\section*{Funnel-assisted collection length in an n-type drift layer}

\textbf{Statement.} A track enters a reverse-biased p$^+$/n junction at normal incidence. With $W$ the depletion width and $r=\mu_p/\mu_n$ the mobility ratio, the prompt collection length is
\begin{equation}
L_{\mathrm f}=(1+r)\,W .
\label{eq:prompt}
\end{equation}
The funnel thus adds $rW$ to the depletion width, and this addition vanishes as $r\to0$. Diffusion later collects only holes that the funnel has left behind, so the total collection length is
\begin{equation}
L_{\mathrm{tot}}=(1+r)W+\lambda\,
\frac{\sinh\frac{d-W}{\lambda}-\sinh\frac{d-H+rW}{\lambda}}{\cosh\frac{d-W}{\lambda}} .
\label{eq:total}
\end{equation}
Here $d$ is the drift-layer thickness, $H$ the track length in it, and $\lambda$ the hole diffusion length.

\textbf{Conventions and premises.} Depth $x$ runs from the junction into the n layer. The track holds $N$ electron--hole pairs per unit length for $0<x<H$, with $(1+r)W<H<d$. A collection length is the collected charge divided by $qN$.
\begin{itemize}
\item Prompt phase: the track is a neutral plasma with constant $r$. Diffusion and recombination are left out, as is the space charge of holes crossing the depleted part. The potential drop $\psi$ is fixed.
\item Delayed phase: lateral spreading has diluted the remaining holes below the donor density without changing their depths. They diffuse with constant diffusivity $D_p$ and lifetime $\tau$, so $\lambda=\sqrt{D_p\tau}$. The depletion edge absorbs them and the n$^+$ layer at $x=d$ reflects them.
\item Neither phase has avalanche multiplication or carrier injection from the contacts.
\end{itemize}

\subsection*{Wrong attempt}

\emph{This attempt is wrong.} The funnel delivers $(1+r)W$. A hole starting at depth $x$ in the neutral layer reaches the depletion edge with probability $P(x)$, where
\begin{equation}
\lambda^2P''=P,\quad P(W)=1,\quad P'(d)=0,\qquad
P(x)=\frac{\cosh\frac{d-x}{\lambda}}{\cosh\frac{d-W}{\lambda}} .
\label{eq:prob}
\end{equation}
The track below the depletion layer extends from $W$ to $H$, so its full diffusion charge is added:
\begin{equation}
L_{\mathrm{wrong}}=(1+r)W+\int_W^H P(x)\,dx .
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}

Let $\lambda\to\infty$. Then $P\to1$ and $L_{\mathrm{wrong}}\to H+rW$, which exceeds $H$. The diode would collect more holes than the track created, although the premises exclude multiplication and injection.

\subsection*{Faulty line}

The fault is the upper limit $H$ in \eqref{eq:wrong}. It gives diffusion the whole original track below $W$, including a number $NrW$ of holes that the funnel has already collected. The probability \eqref{eq:prob} is sound.

\subsection*{Mended derivation}

Let $E$ be the magnitude of the field in the plasma. It drives holes towards the p$^+$ side and electrons deeper. The plasma has uniform line density, so current continuity makes $E$ uniform along it, and its interior density stays $N$.

Electrons recede from the upper plasma edge $s(t)$, and holes recede from the lower edge $b(t)$:
\begin{equation}
\frac{ds}{dt}=\mu_nE,\qquad \frac{db}{dt}=-\mu_pE,\qquad s(0)=0,\quad b(0)=H .
\end{equation}
The region above $s$ is depleted. For donor density $N_D$ and permittivity $\varepsilon$, it supports the potential $qN_Ds^2/(2\varepsilon)$. The rest of $\psi$ drives the track current. This rest vanishes when the depletion layer is re-established, at
\begin{equation}
s=W=\sqrt{\frac{2\varepsilon\psi}{qN_D}} .
\label{eq:width}
\end{equation}
The track current is $qN(\mu_n+\mu_p)E$. Using $dt=ds/(\mu_nE)$,
\begin{equation}
L_{\mathrm f}=\int(\mu_n+\mu_p)E\,dt=\int_0^W(1+r)\,ds=(1+r)W ,
\end{equation}
which proves \eqref{eq:prompt}. Meanwhile the lower edge has risen to $b=H-rW$. The remaining holes occupy $W<x<H-rW$, hence
\begin{equation}
L_{\mathrm{tot}}=(1+r)W+\int_W^{H-rW}P(x)\,dx .
\end{equation}
Integration gives \eqref{eq:total}. For $\lambda\to\infty$ the total is now $H$: every hole is counted once.

\subsection*{Size of the error}

Subtracting the two totals gives
\begin{equation}
L_{\mathrm{wrong}}-L_{\mathrm{tot}}=\int_{H-rW}^{H}P\,dx
=\lambda\,\frac{\sinh\frac{d-H+rW}{\lambda}-\sinh\frac{d-H}{\lambda}}{\cosh\frac{d-W}{\lambda}}>0 .
\end{equation}

Take a model of a partly depleted 4H-SiC p--i--n diode at 300 K, with $\psi=$ 1000 V, 1000 donors per cubic micrometre, $d=$ 60 \textmu m and $H=$ 50 \textmu m. The assumed parameters are a relative permittivity of 10, mobilities $\mu_n=$ 1000 and $\mu_p=$ 100 cm$^2$/(V\,s), and a hole lifetime of 10 \textmu s. The Einstein relation for nondegenerate holes, $D_p=\mu_pk_BT/q$, gives $\lambda=$ 50.8 \textmu m. Equation \eqref{eq:width} gives $W=$ 33.2 \textmu m.

\begin{center}
\begin{tabular}{lr}
Quantity & Length (\textmu m)\\
\hline
Prompt, $L_{\mathrm f}$ & 36.6\\
Total, wrong, $L_{\mathrm{wrong}}$ & 52.3\\
Total, mended, $L_{\mathrm{tot}}$ & 49.3\\
Error, $L_{\mathrm{wrong}}-L_{\mathrm{tot}}$ & 2.99\\
\end{tabular}
\end{center}

The wrong total exceeds the track length, while the mended total stays below it. In this model the slip overstates the total collected charge by 6.06\,\%.

The total collection length, wrong and mended, is plotted against the hole diffusion length $\lambda$, with $W=$ 33.2 \textmu m, $d=$ 60 \textmu m, $H=$ 50 \textmu m and $r=$ 0.1 held fixed. Both totals rise from near the prompt length $L_{\mathrm f}$ as $\lambda$ grows, but the wrong one crosses the track length $H$, while the mended one approaches $H$ from below.

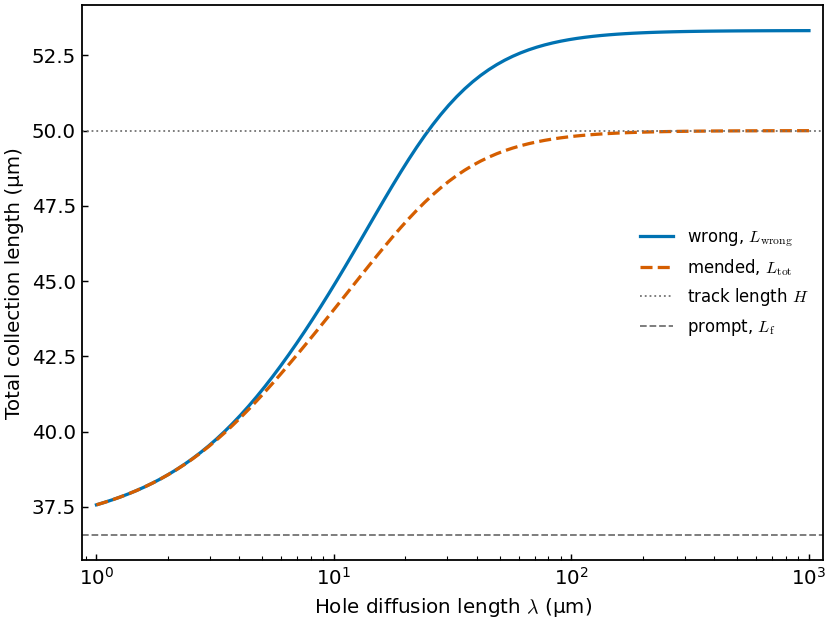

